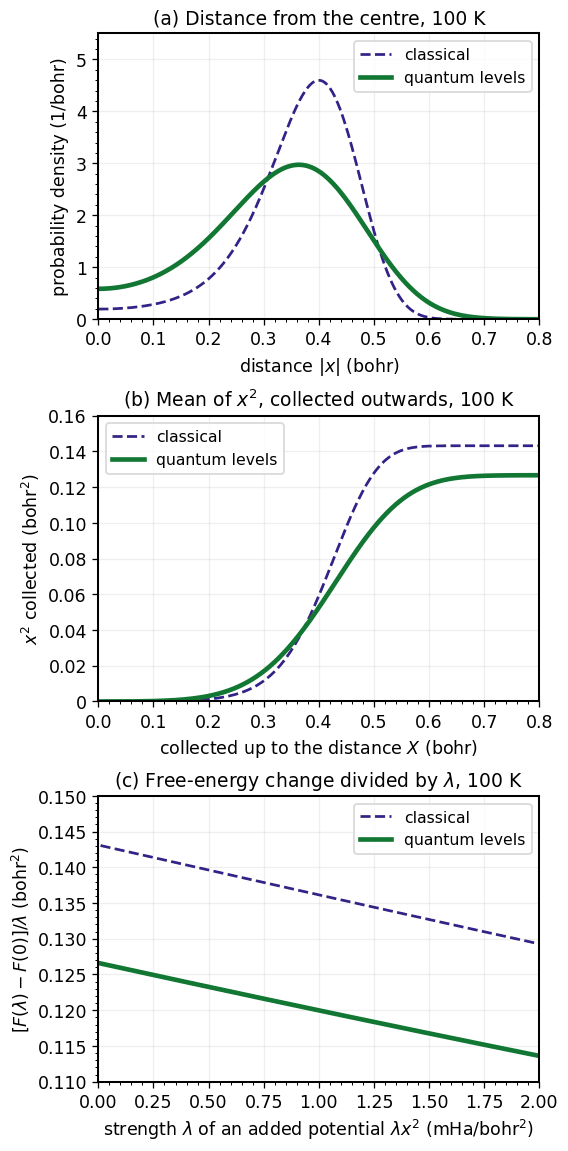

How much does $x^2$ fluctuate when the particle is left alone? The answer can be found by disturbing it. The particle moves along one coordinate $x$ in a model potential with two equal wells, at $x=\pm0.40$ bohr, not fitted to any material. I use the dashed, classical curves.

**Reading.** In panel (c), an added potential $\lambda x^2$ makes large distances costly. The height of the curve is the mean of $x^2$, averaged over all strengths from 0 to $\lambda$. The dashed line starts at 0.143 and ends at 0.129 bohr², each read to ±0.0005. The drop is therefore $0.014\pm0.001$ bohr² at $\lambda=2$ mHa/bohr².

**From response to fluctuation.** Boltzmann weights make the mean of $x^2$ fall at the rate $\sigma^2/k_BT$ as $\lambda$ grows, where $\sigma$ is the standard deviation of $x^2$. Because the curve shows a running average, it falls half as fast. The line is nearly straight, so one slope will do. With $k_BT=0.317$ mHa at 100 K,

$$\sigma^2\approx2\times0.317\times\frac{0.014}{2}=0.0044\ \text{bohr}^4,$$

$$\sigma\approx0.067\pm0.003\ \text{bohr}^2.$$

**Test without any disturbance.** Panel (a) gives the same spread by plain counting. Cut the area under the dashed curve into strips 0.1 bohr wide, centred on 0, 0.1, 0.2, 0.3, 0.4 and 0.5 bohr; at 0 only half a strip fits. Height times width gives probabilities of about 0.01, 0.03, 0.08, 0.25, 0.46 and 0.17, with almost nothing beyond. Treat them as grouped data for $x^2$:

$$\sigma^2\approx0.0246-0.142^2=0.0044\ \text{bohr}^4,$$

where 0.0246 is the mean of $x^4$. So $\sigma\approx0.066$ bohr², within the margin.

A free-energy slope has predicted the spread of a distribution: the more a classical quantity fluctuates by itself, the more it yields to a push. The solid curves need more care. In quantum mechanics $x^2$ and the energy do not commute, and the slope no longer gives the spread so simply.